\section*{Self-limited thickness of catalytic silica from alkoxysilanols}

\subsection*{1. Model, conventions, claim}

A sparse layer of aluminium sites lies on silica at uniform temperature $T$. Alkoxysilanol vapour reaches it at constant pressure from time $t=0$ until every site has closed. Each site starts live, with no silanol inserted. The premises for one site are:

\begin{itemize}
\item[(a)] While live, it inserts one silanol in a short interval $dt$ with probability $g\,dt$, whatever its history.
\item[(b)] While live, it is shut off by cross-linking of the surrounding silica in $dt$ with probability $c\,dt$, whatever its history.
\item[(c)] Two events in the same $dt$ have a probability of order $dt^2$.
\item[(d)] A closed site stays closed.
\end{itemize}

Both rates are positive and constant at fixed $T$. Let $N$ be the number of silanols inserted by the time of closure. The value $N=0$ belongs to a site that closes before its first insertion. Angle brackets denote the mean over sites, and
\begin{equation}
r=\frac{g}{c}.
\label{ratio}
\end{equation}

The claim has three parts. The final number is geometrically distributed,
\begin{equation}
\Pr(N=n)=\frac{c}{g+c}\left(\frac{g}{g+c}\right)^{n},\qquad n=0,1,2,\dots
\label{law}
\end{equation}
Its mean and variance are
\begin{equation}
\langle N\rangle=r,\qquad \mathrm{Var}\,N=r(1+r).
\label{moments}
\end{equation}
For the third part, let the rates at fixed silanol pressure follow Arrhenius laws,
\begin{equation}
g=A_g\,e^{-E_g/k_BT},\qquad c=A_c\,e^{-E_c/k_BT},
\label{arrhenius}
\end{equation}
with prefactors independent of $T$. Then $\langle N\rangle$ falls on heating if $E_c>E_g$.

\subsection*{2. First derivation: count events, ignore the clock}

\textbf{Step 1: which event comes next.} Start a stopwatch at any moment when the site is live. Let $S(t)$ be the probability that nothing has happened after a further time $t$. By (a)--(c),
\begin{equation}
\frac{dS}{dt}=-(g+c)S,\qquad S(0)=1,\qquad S(t)=e^{-(g+c)t}.
\label{survival}
\end{equation}
The next event is an insertion at time $t$ if nothing happened before $t$ and an insertion happens in $dt$. Summing over $t$ gives the branch probability
\begin{equation}
p=\int_0^\infty g\,e^{-(g+c)t}\,dt=\frac{g}{g+c}.
\label{branch}
\end{equation}
The same integral with $c$ in place of the leading $g$ gives the closure probability
\begin{equation}
q=\frac{c}{g+c}=1-p.
\label{closure}
\end{equation}
Since $p+q=1$, a next event occurs with probability one.

\textbf{Step 2: repeat.} After an insertion the site is live with the same $g$ and $c$, and its history does not matter. The next branch is therefore an independent trial with the same $p$. The event $N=n$ is the sequence of $n$ insertions followed by one closure:
\begin{equation}
\Pr(N=n)=p^n q .
\label{geo}
\end{equation}
This is (\ref{law}). The probability of at least $n$ insertions is $p^n$. It tends to zero as $n$ grows, so a site closes after finitely many insertions with probability one.

\textbf{Step 3: moments by a first-step argument.} The series for $\langle N\rangle$ and $\langle N^2\rangle$ converge because $p<1$. Look at the first event. With probability $q$ it is closure, and $N=0$. With probability $p$ it is an insertion, and $N=1+N'$, where $N'$ has the same distribution as $N$. Hence
\begin{equation}
\langle N\rangle=p\,(1+\langle N\rangle)
\quad\Rightarrow\quad
\langle N\rangle=\frac{p}{q}=\frac{g}{c}=r .
\label{meanone}
\end{equation}
For the square,
\begin{equation}
\langle N^2\rangle=p\,\bigl(1+2\langle N\rangle+\langle N^2\rangle\bigr)
\quad\Rightarrow\quad
\langle N^2\rangle=\frac{p}{q}(1+2r)=r+2r^2 .
\label{squareone}
\end{equation}
Subtracting $\langle N\rangle^2=r^2$ leaves $\mathrm{Var}\,N=r+r^2$, which is (\ref{moments}).

\textbf{Step 4: temperature by differentiation.} From (\ref{arrhenius}),
\begin{equation}
r=\frac{A_g}{A_c}\,e^{(E_c-E_g)/k_BT},
\qquad
\frac{dr}{dT}=-\frac{E_c-E_g}{k_BT^2}\,r .
\label{slope}
\end{equation}
As $r$ is positive, the slope is negative exactly when $E_c>E_g$. The variance $r(1+r)$ increases with $r$, so it falls together with the mean.

\textbf{Consequence.} For a site that has already made $m$ insertions and is still live, the expected number of further insertions is again $r$. The number already inserted gives no information about how soon the site will close.

\subsection*{3. Second derivation: fix the lifetime, then average}

\textbf{Step 1: split the site into two independent parts.} Take a counter $M(t)$ that starts at zero and advances by one at rate $g$ for all time. Take independently a lifetime $\tau$ that ends at rate $c$. Discard all counts after $\tau$. While $t<\tau$, the count rises with probability $g\,dt$ and the site closes with probability $c\,dt$, both regardless of history. These are premises (a)--(d), so
\begin{equation}
N=M(\tau).
\label{composite}
\end{equation}

\textbf{Step 2: lifetime.} The probability $u(t)$ of being live obeys $du/dt=-cu$ with $u(0)=1$. Thus $u=e^{-ct}$, and the density of lifetimes is
\begin{equation}
f(\tau)=c\,e^{-c\tau},\qquad
\langle\tau\rangle=\frac1c,\qquad
\langle\tau^2\rangle=\frac{2}{c^2}.
\label{life}
\end{equation}

\textbf{Step 3: counter.} Let $\pi_n(t)=\Pr(M(t)=n)$. Gain from $n-1$ and loss to $n+1$ give
\begin{equation}
\frac{d\pi_n}{dt}=g\,(\pi_{n-1}-\pi_n),\qquad \pi_{-1}=0,\qquad \pi_n(0)=\delta_{n0}.
\label{master}
\end{equation}
Put $\pi_n=e^{-gt}\varphi_n$. The loss term cancels and $d\varphi_n/dt=g\varphi_{n-1}$ remains, with $\varphi_0=1$ and $\varphi_n(0)=0$ for $n\ge1$. Integrating one $n$ after another gives $\varphi_n=(gt)^n/n!$, hence the Poisson law
\begin{equation}
\pi_n(t)=e^{-gt}\,\frac{(gt)^n}{n!}.
\label{poisson}
\end{equation}
In $\sum_n n\pi_n$ and $\sum_n n(n-1)\pi_n$ the factors $n$ and $n(n-1)$ cancel against $n!$. What remains is the exponential series, so
\begin{equation}
\langle M\rangle=gt,\qquad \langle M(M-1)\rangle=(gt)^2 .
\label{factorial}
\end{equation}

\textbf{Step 4: average over lifetimes.} Because $\tau$ and $M$ are independent,
\begin{equation}
\Pr(N=n)=\int_0^\infty c\,e^{-c\tau}\,e^{-g\tau}\frac{(g\tau)^n}{n!}\,d\tau .
\label{mixture}
\end{equation}
Substitute $x=(g+c)\tau$ and use $\int_0^\infty x^ne^{-x}dx=n!$:
\begin{equation}
\Pr(N=n)=\frac{c\,g^n}{(g+c)^{n+1}} .
\label{lawtwo}
\end{equation}
This is (\ref{law}) again.

\textbf{Step 5: moments without the distribution.} Averaging (\ref{factorial}) over $\tau$ with (\ref{life}) gives
\begin{equation}
\langle N\rangle=g\langle\tau\rangle=r,\qquad
\langle N(N-1)\rangle=g^2\langle\tau^2\rangle=2r^2 .
\label{momentstwo}
\end{equation}
Therefore
\begin{equation}
\mathrm{Var}\,N=2r^2+r-r^2=r+r^2 .
\label{vartwo}
\end{equation}
The two terms have separate origins. The term $r$ is the mean Poisson variance at fixed lifetime. The term $r^2$ is $g^2\,\mathrm{Var}\,\tau$, the spread of lifetimes carried over to the count.

\textbf{Step 6: temperature by comparison.} Heat from $T_1$ to $T_2>T_1$ at the same silanol pressure and define
\begin{equation}
b=\frac{1}{k_BT_1}-\frac{1}{k_BT_2}>0 .
\label{bdef}
\end{equation}
The insertion rate is multiplied by $e^{E_gb}$ and the mean lifetime by $e^{-E_cb}$. Their product gives
\begin{equation}
\frac{r(T_2)}{r(T_1)}=e^{-(E_c-E_g)b},
\label{heating}
\end{equation}
which is below one exactly when $E_c>E_g$. With $E_g>0$ the site inserts faster when hot, yet ends with fewer silanols, because its lifetime shrinks by the larger factor.

\subsection*{4. From number to thickness}

\textbf{Saturation in time.} Stop the exposure at time $t$. A site has then been inserting for $\tau$ or $t$, whichever is shorter. The mean of that time is $\int_0^t e^{-cs}ds$, so
\begin{equation}
\langle N\rangle_t=r\,\bigl(1-e^{-ct}\bigr).
\label{dose}
\end{equation}
The plateau is $r$. The approach to it is set by $c$ alone: a shortfall fraction $\epsilon$ is reached at $t=c^{-1}\ln(1/\epsilon)$.

\textbf{Dependence on pressure.} Suppose that $g$ is proportional to the silanol pressure and $c$ does not depend on it. Then $r$ is proportional to the pressure. Under this premise the growth saturates in time, but its plateau does not saturate in pressure.

\textbf{Volume.} For tris(\emph{tert}-butoxy)silanol, assume complete conversion to silica by the net reaction
\begin{equation}
\mathrm{(C_4H_9O)_3SiOH\longrightarrow SiO_2+3\,C_4H_8+2\,H_2O}.
\label{net}
\end{equation}
Each inserted silanol then leaves one $\mathrm{SiO_2}$ unit of volume $v$. With $\sigma$ aluminium sites per area, the equivalent thickness, defined as silica volume per substrate area, is
\begin{equation}
h=\sigma v r .
\label{thickness}
\end{equation}
At fixed $\sigma$ and $v$ it falls on heating under the same condition $E_c>E_g$.

\textbf{Scatter between patches.} Take patches that each hold exactly $K$ sites, and let the sites act independently. The total number inserted in a patch has mean $Kr$ and variance $Kr(1+r)$. The relative standard deviation of the patch thickness is
\begin{equation}
\frac{\Delta h}{h}=\frac{\sqrt{Kr(1+r)}}{Kr}=\sqrt{\frac{1+1/r}{K}} .
\label{patch}
\end{equation}
It exceeds $1/\sqrt K$ for every finite $r$. More insertions per site cannot bring it below that bound, whereas more sites per patch can.

\subsection*{5. Model numbers at 230 $^\circ$C}

All rates, barriers, densities and volumes in this section are assumed parameters of a model seed layer. At 230 $^\circ$C, or 503.15 K, assume $g=$ 20 s$^{-1}$ and $c=$ 0.4 s$^{-1}$. Assume barriers $E_g=$ 0.5 eV and $E_c=$ 0.8 eV, a site density $\sigma=$ 0.1 nm$^{-2}$ and a volume $v=$ 0.045 nm$^3$ per $\mathrm{SiO_2}$ unit. The second column follows from (\ref{arrhenius}) at unchanged silanol pressure.

\begin{center}
\begin{tabular}{lrr}
\hline
Quantity & 230 $^\circ$C & 250 $^\circ$C \\
\hline
$g$ (s$^{-1}$) & 20.0 & 31.1 \\
$c$ (s$^{-1}$) & 0.400 & 0.810 \\
$\langle N\rangle$ & 50.0 & 38.4 \\
standard deviation of $N$ & 50.5 & 38.9 \\
$h$ (nm) & 0.225 & 0.173 \\
\hline
\end{tabular}
\end{center}

Both rates rise, and the mean number falls. The standard deviation exceeds the mean in both columns, as $\sqrt{r(1+r)}>r$ requires.

The equivalent thickness after an exposure time $t$, $\sigma v\langle N\rangle_t$ with (\ref{dose}), is plotted for both temperatures at the same silanol pressure, with $\sigma=$ 0.1 nm$^{-2}$ and $v=$ 0.045 nm$^3$. The hotter layer grows faster at first but levels off sooner, so the cooler one overtakes it and ends thicker.

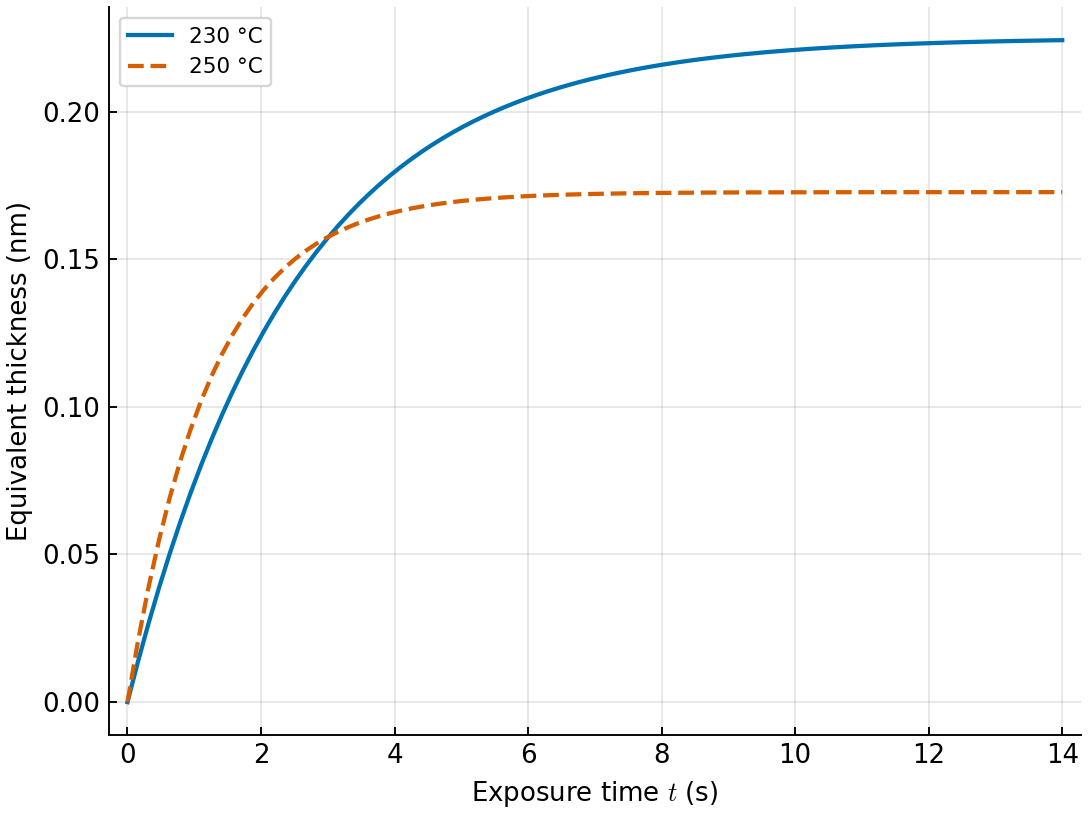

At the lower temperature a fraction 0.0196 of the sites closes without any insertion. The fraction that reaches at least the mean number is $p^{\,r}=$ 0.372, with $r$ a whole number here. Fewer than half of the sites therefore reach the mean, and the long chains make up the balance.

The plateau is reached to within 1 percent after 11.5 s of exposure. A square patch of side 20 nm with its average number of sites, $K=$ 40, has a relative thickness scatter of 0.160 by (\ref{patch}).

The silica at an average site occupies 2.25 nm$^3$. If the sites form a square array, their spacing is 3.16 nm, and a hemisphere of that diameter holds 8.28 nm$^3$. Hemispherical deposits of the average volume therefore do not touch on this array.

\subsection*{6. What each route assumes}

\textbf{Shared premises.} Both routes start from a live site with $N=0$ and follow it until irreversible closure. Neither needs independence between sites for the mean or for the distribution at one site. That independence enters with the patch variance (\ref{patch}).

\textbf{First route: a constant branch probability.} Steps 2 and 3 use one fact: each next event is an insertion with the same probability $p$, independently of the past. The waiting times do not enter. Let both rates share a positive time factor $a(t)$, so that they are $g\,a(t)$ and $c\,a(t)$, with $\int_0^\infty a\,dt$ infinite. For a site live at $t_0$, set $y=\int_{t_0}^{t}a\,dt'$. Then
\begin{equation}
p=\int_0^\infty g\,e^{-(g+c)y}\,dy=\frac{g}{g+c},
\label{common}
\end{equation}
for every $t_0$. The geometric law survives, although the lifetime in ordinary time is no longer exponential unless $a$ is constant.

The event count also admits rates $g_n$ and $c_n$ that depend on the number already inserted. With $p_n=g_n/(g_n+c_n)$,
\begin{equation}
\Pr(N=n)=(1-p_n)\prod_{i=0}^{n-1}p_i .
\label{varying}
\end{equation}
This is geometric with parameter $p$ if all $p_n$ equal $p$. If $c_n$ varies with $n$, the lifetime depends on the insertions, and the independent average (\ref{mixture}) is not available.

\textbf{Second route: a steady counter and an independent lifetime.} The exponential form of $f(\tau)$ is needed for the geometric law. The moments need less. For any lifetime law with finite $\langle\tau^2\rangle$, independent of the counter,
\begin{equation}
\langle N\rangle=g\langle\tau\rangle,\qquad
\mathrm{Var}\,N=g\langle\tau\rangle+g^2\,\mathrm{Var}\,\tau .
\label{anylife}
\end{equation}
Suppose that closure takes $m$ successive independent cross-linking steps, each at rate $mc$. The mean lifetime is still $1/c$, and its variance is $m/(mc)^2=1/(mc^2)$. Hence
\begin{equation}
\langle N\rangle=r,\qquad \mathrm{Var}\,N=r+\frac{r^2}{m}.
\label{stages}
\end{equation}
For $m\ge2$ the variance is below $r(1+r)$, so $N$ is not geometric. It follows that the branch probability is not constant, since a constant one would make $N$ geometric. The mean thickness is the same for every $m$: it cannot tell single-step from multi-step closure, whereas the variance can.

\textbf{Temperature.} Both routes use (\ref{arrhenius}) at constant silanol pressure. If the prefactors vary with $T$, define local barriers by $E_g=k_BT^2\,d\ln g/dT$ and $E_c=k_BT^2\,d\ln c/dT$. Subtracting the two definitions gives
\begin{equation}
\frac{d\ln r}{dT}=\frac{E_g-E_c}{k_BT^2},
\label{local}
\end{equation}
so the mean falls at a given temperature exactly when the local barrier for closure is the higher one there.